# Bottom thickness at pinch-off of a trench mouth

## Question

A film is deposited from a cosine flux over a long trench of width $w$ and depth $h$. Thin lips grow inward from the two upper edges and close the mouth.

(a) Show that a vertical lip face grows at half the rate of the film on the flat field.
(b) Find the field thickness at which the mouth closes.
(c) Find the growth rate at the centre of the trench bottom while the mouth is partly open.
(d) Derive the bottom thickness at pinch-off and its form for a deep trench.
(e) Determine how the result changes when the floor or the lips rise during deposition.
(f) Evaluate the results for a Cu seed over a line trench of width 50 nm and depth 150 nm.

## Premises and conventions

**Geometry.** The trench is uniform and unbounded along $y$. Its floor lies at $z=0$, its vertical sidewalls at $x=\pm w/2$, and its mouth in the plane $z=h$. The bottom centre is the line $x=0$, $z=0$.

**Source.** Vapour arrives with the same radiance $J$ from every direction of the upper hemisphere. Radiance is the number of atoms per unit time, per unit solid angle and per unit area normal to the direction of travel. A horizontal surface then receives $J\cos\theta$ per unit area and solid angle at polar angle $\theta$, which is the meaning of "cosine flux" here. The value of $J$ may change with time, but it stays independent of direction.

**Transport and growth.** Atoms travel in straight lines and stay where they first strike. There is no re-emission, resputtering or surface diffusion. Each deposited atom adds the same volume $v$, so a surface grows along its normal at $v$ times the flux it receives.

**Lips.** The lips are thin and lie in the plane $z=h$. Their straight edges are at $x=\pm a$, with $a=w/2$ at the start, and each edge carries a vertical face. The height of the lips and of the field film is left out of the geometry, so neither obstructs the view of the sky from a lip face.

**Sidewalls.** The sidewall film protrudes no further into the trench than the lips. A straight line from the bottom centre to a point of the open mouth has $|x|\le az/h$ at height $z$. Below the mouth this is less than $a$, so the sidewall film does not cut the line.

**Floor.** In parts (c) and (d) the vertical distance from the bottom surface to the lips is held at $h$. Part (e) changes this premise.

The film thickness on the flat field, far from the trench, is $s$. The film thickness at the bottom centre is $b$. Both start at zero.

## (a) Growth rate of a lip face

Describe the direction from a receiving point towards the sky by the unit vector

$$
\mathbf n=(\cos\beta\sin\alpha,\ \sin\beta,\ \cos\beta\cos\alpha),
$$

where $\beta$ is the latitude measured from the plane normal to the trench axis, and $\alpha$ is the angle from the vertical after projection onto that plane. The element of solid angle is

$$
d\Omega=\cos\beta\,d\beta\,d\alpha .
$$

The upper hemisphere is covered by $-\pi/2<\alpha<\pi/2$ and $-\pi/2<\beta<\pi/2$.

A surface with unit normal $\mathbf N$ receives $J\,(\mathbf n\cdot\mathbf N)\,d\Omega$ from the directions in $d\Omega$. For the horizontal field, $\mathbf n\cdot\mathbf N=\cos\beta\cos\alpha$. Its total flux is

$$
\Phi=J\int_{-\pi/2}^{\pi/2}\cos^2\beta\,d\beta
\int_{-\pi/2}^{\pi/2}\cos\alpha\,d\alpha
=J\cdot\frac{\pi}{2}\cdot 2=\pi J .
$$

Hence $J=\Phi/\pi$.

Now take a vertical lip face whose normal points along $+x$. For this face $\mathbf n\cdot\mathbf N=\cos\beta\sin\alpha$, which is positive for $0<\alpha<\pi/2$. The opposite lip lies in the same horizontal plane and blocks none of these upward directions. No atoms arrive from below, because there is no re-emission. The face therefore receives

$$
\Phi_{\rm lip}=\frac{\Phi}{\pi}
\int_{-\pi/2}^{\pi/2}\cos^2\beta\,d\beta
\int_0^{\pi/2}\sin\alpha\,d\alpha
=\frac{\Phi}{\pi}\cdot\frac{\pi}{2}\cdot 1
=\frac{\Phi}{2}.
$$

By reflection, the opposite face receives the same flux. Since growth rate is $v$ times flux, each lip advances at half the field rate.

## (b) Field thickness at closure

The field grows according to $ds/dt=v\Phi$, and each lip edge moves according to

$$
\frac{da}{dt}=-\frac{v\Phi}{2}.
$$

Division removes the time and the possibly varying flux:

$$
\frac{da}{ds}=-\frac12 .
$$

With $a=w/2$ at $s=0$, integration gives

$$
a(s)=\frac{w-s}{2}.
$$

The full opening is $2a=w-s$. It vanishes at

$$
\boxed{s_{\rm p}=w}.
$$

Each lip has then advanced by $w/2$. The two advances together cover the original width.

## (c) Growth rate at the bottom centre

A line leaving the bottom centre along $\mathbf n$ reaches height $h$ at

$$
x=h\,\frac{\cos\beta\sin\alpha}{\cos\beta\cos\alpha}=h\tan\alpha .
$$

The common factor $\cos\beta$ cancels. Because the trench is unbounded along $y$, the mouth sets no limit on $\beta$. The line passes through the open mouth when $|h\tan\alpha|<a$, that is, when $|\alpha|<\alpha_{\rm m}$ with

$$
\tan\alpha_{\rm m}=\frac{a}{h}.
$$

The bottom surface at the centre is horizontal, so its flux has the same integrand as the field flux but a narrower range of $\alpha$:

$$
\Phi_{\rm b}=\frac{\Phi}{\pi}
\int_{-\pi/2}^{\pi/2}\cos^2\beta\,d\beta
\int_{-\alpha_{\rm m}}^{\alpha_{\rm m}}\cos\alpha\,d\alpha
=\frac{\Phi}{\pi}\cdot\frac{\pi}{2}\cdot 2\sin\alpha_{\rm m}
=\Phi\sin\alpha_{\rm m}.
$$

A right triangle with legs $a$ and $h$ gives

$$
\sin\alpha_{\rm m}=\frac{a}{\sqrt{a^2+h^2}} .
$$

The ratio of the growth rates equals the ratio of the fluxes. Therefore

$$
\frac{db}{ds}=\frac{a}{\sqrt{a^2+h^2}}
=\frac{w-s}{\sqrt{(w-s)^2+4h^2}} .
$$

The last form follows from inserting $a=(w-s)/2$ and multiplying numerator and denominator by 2. At the start the ratio is

$$
A=\frac{w}{\sqrt{w^2+4h^2}},
$$

and at closure it is zero.

## (d) Bottom thickness at pinch-off

### Integration

The bottom thickness at closure is the integral of $db/ds$ from $s=0$ to $s=w$. Change the variable to $a$. Since $ds=-2\,da$, the limits become $a=w/2$ and $a=0$, and the minus sign reverses them:

$$
b_{\rm p}=2\int_0^{w/2}\frac{a\,da}{\sqrt{a^2+h^2}} .
$$

The derivative of $\sqrt{a^2+h^2}$ with respect to $a$ is the integrand. Thus

$$
b_{\rm p}=2\left[\sqrt{a^2+h^2}\right]_0^{w/2}
=2\sqrt{\frac{w^2}{4}+h^2}-2h,
$$

or

$$
\boxed{b_{\rm p}=\sqrt{w^2+4h^2}-2h}.
$$

When $h$ tends to zero at fixed $w$, this expression tends to $w$, the field thickness at closure. This agrees with the rate in part (c), which tends to 1 at every $s<w$ in that limit.

### Deep trench

Multiply and divide the result by $\sqrt{w^2+4h^2}+2h$. The numerator becomes $w^2+4h^2-4h^2=w^2$, so

$$
b_{\rm p}=\frac{w^2}{\sqrt{w^2+4h^2}+2h}.
$$

For $h/w\to\infty$ the denominator divided by $4h$ tends to 1. The leading form is

$$
\boxed{b_{\rm p}\simeq\frac{w^2}{4h}}.
$$

The error of this form can be written in closed form. Dividing it by $b_{\rm p}$ and subtracting 1 gives

$$
\frac{w^2/(4h)}{b_{\rm p}}-1
=\frac{\sqrt{w^2+4h^2}+2h}{4h}-1
=\frac{b_{\rm p}}{4h}.
$$

The right-hand side is positive, so the deep-trench form lies above the full result by the fraction $b_{\rm p}/(4h)$.

### Thickness before closure

Integration up to a field thickness $s\le w$ gives

$$
b(s)=\sqrt{w^2+4h^2}-\sqrt{(w-s)^2+4h^2}.
$$

Differentiation recovers the rate in part (c), and $b(0)=0$. To find the field thickness that produces a chosen bottom thickness $b\le b_{\rm p}$, isolate the second root and square:

$$
(w-s)^2=\left(\sqrt{w^2+4h^2}-b\right)^2-4h^2 .
$$

Since $w-s\ge0$, the positive root applies:

$$
s=w-\sqrt{\left(\sqrt{w^2+4h^2}-b\right)^2-4h^2}.
$$

For a deep trench, expansion of both roots in $b(s)$ gives

$$
b(s)\simeq\frac{w^2-(w-s)^2}{4h}.
$$

At $s=w/2$ this is three quarters of $w^2/(4h)$. In the deep-trench limit, the second half of the field deposition therefore supplies one quarter of the final bottom thickness.

### Effect of the closing mouth

If the mouth kept its initial width, the bottom would receive $wA$ during the same field deposition. The ratio of the actual result to this value is

$$
\frac{b_{\rm p}}{wA}
=\frac{\sqrt{w^2+4h^2}}{\sqrt{w^2+4h^2}+2h}.
$$

It exceeds $1/2$ for every finite $h$ and $w>0$, because $\sqrt{w^2+4h^2}>2h$. It tends to $1/2$ for a deep trench. In that limit the rate falls linearly with $s$ from its initial value to zero, so its mean is half the initial value.

## (e) Rising floor and rising lips

### Floor rises, lips stay at $z=h$

Let $y=h-b$ be the current distance from the bottom film to the lips. Assume that film elsewhere on the floor does not obstruct the view from the centre. Part (c) then gives

$$
\frac{db}{ds}=\frac{a}{\sqrt{a^2+y^2}} .
$$

Because $db=-dy$ and $ds=-2\,da$, this becomes

$$
\frac{dy}{da}=\frac{2a}{\sqrt{a^2+y^2}} .
$$

Set $u=a/y$. Then $dy/da=2u/\sqrt{1+u^2}$, and the quotient rule gives

$$
\frac{du}{da}=\frac1y-\frac{a}{y^2}\frac{dy}{da}
=\frac1y\left(1-\frac{2u^2}{\sqrt{1+u^2}}\right).
$$

Division of $dy/da$ by $du/da$ separates the variables:

$$
\frac{dy}{y}=\frac{2u\,du}{\sqrt{1+u^2}-2u^2}.
$$

The integration to closure at $u=0$ requires a positive denominator over the whole range of $u$. The denominator falls as $u$ rises, so it suffices that it is positive at the initial value $u_0=w/(2h)$. Then $du/da>0$, and $u$ falls from $u_0$ to zero as the mouth closes. Integration between closure and the start gives

$$
\ln\frac{h}{y_{\rm p}}=
\int_0^{w/(2h)}\frac{2u\,du}{\sqrt{1+u^2}-2u^2}.
$$

With $b_{\rm floor}=h-y_{\rm p}$,

$$
b_{\rm floor}=h\left[1-\exp\left(-\int_0^{w/(2h)}
\frac{2u\,du}{\sqrt{1+u^2}-2u^2}\right)\right].
$$

For $b>0$ the distance $y$ is smaller than $h$, which raises the rate at every given opening. Hence $b_{\rm floor}>b_{\rm p}$.

### Lips rise, floor stays at $z=0$

Suppose instead that the lip edges ride up with the field surface. They lie at height $h+s$ and keep the half-rate advance. Assume again that no other film cuts the lines from the bottom centre to the mouth. Replacing $h$ by $h+s$ in the rate gives

$$
b_{\rm lip}=\int_0^w
\frac{w-s}{\sqrt{(w-s)^2+4(h+s)^2}}\,ds .
$$

For $0<s<w$ the integrand is smaller than in part (d). Hence $b_{\rm lip}<b_{\rm p}$.

### Both rise

When both surfaces rise, their separation is $h+s-b$. The bottom rate is at most the field rate, so $0\le b\le s$. The separation therefore satisfies

$$
h\le h+s-b\le h+s .
$$

At each $s$ the rate lies between the rates of the two fixed-floor calculations. The bottom thickness at closure then obeys

$$
\boxed{b_{\rm lip}\le b_{\rm both}\le b_{\rm p}}.
$$

The formula of part (d) is thus an upper bound when both the lips and the floor rise under these premises.

How does the bottom thickness at pinch-off depend on the trench depth $h$? The plot shows $b_{\rm p}$, its deep-trench form and $b_{\rm lip}$ for a fixed width $w=$ 50 nm. All three fall as the trench deepens, the deep-trench form approaches $b_{\rm p}$ from above, and the result with both surfaces rising lies between the curves of $b_{\rm lip}$ and $b_{\rm p}$.

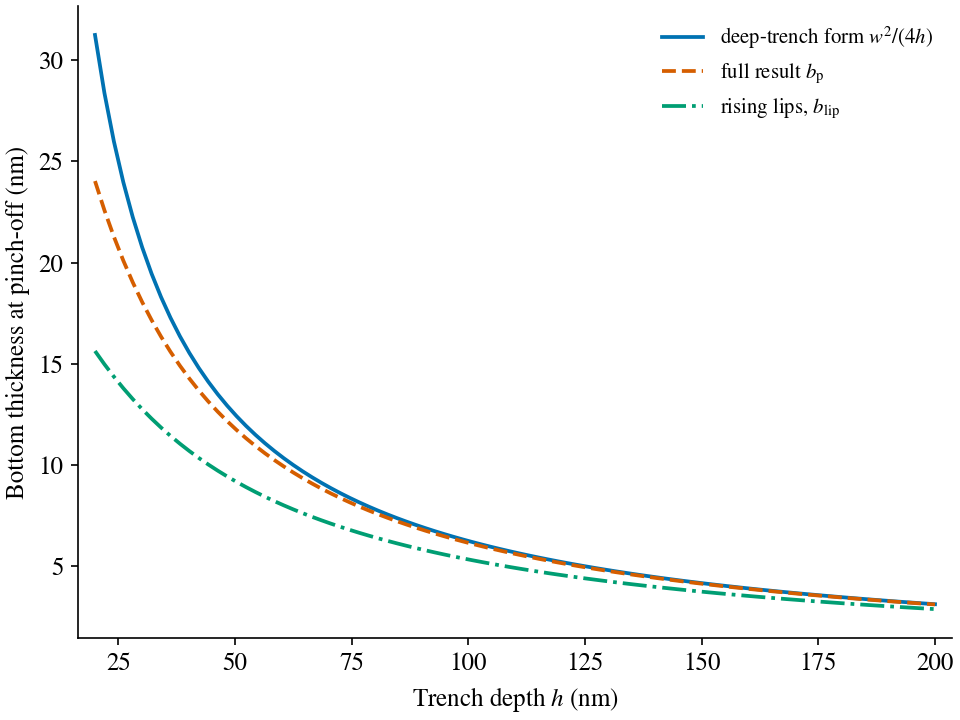

## (f) Numerical illustration: Cu seed over a line trench

The given dimensions are $w=$ 50 nm and $h=$ 150 nm. The formulas contain no further material parameter; copper enters as a film that obeys the stated premises. The results describe this model.

| Quantity | Value |
|---|---|
| Field thickness at closure, $s_{\rm p}=w$ | 50 nm |
| Initial ratio of bottom rate to field rate, $A$ | 0.164 |
| Bottom thickness at closure, $b_{\rm p}$ | 4.14 nm |
| Deep-trench form, $w^2/(4h)$ | 4.17 nm |
| Bottom thickness at $s=w/2$ | 3.10 nm |
| Closure value with rising floor, $b_{\rm floor}$ | 4.20 nm |
| Closure value with rising lips, $b_{\rm lip}$ | 3.74 nm |

The main result follows from

$$
b_{\rm p}=\sqrt{w^2+4h^2}-2h .
$$

It gives 4.14 nm at the bottom centre, which is 8.28 % of the field thickness. The deep-trench form is higher by 0.69 %. If both the floor and the lips rise, the bottom thickness at pinch-off lies between 3.74 nm and 4.14 nm.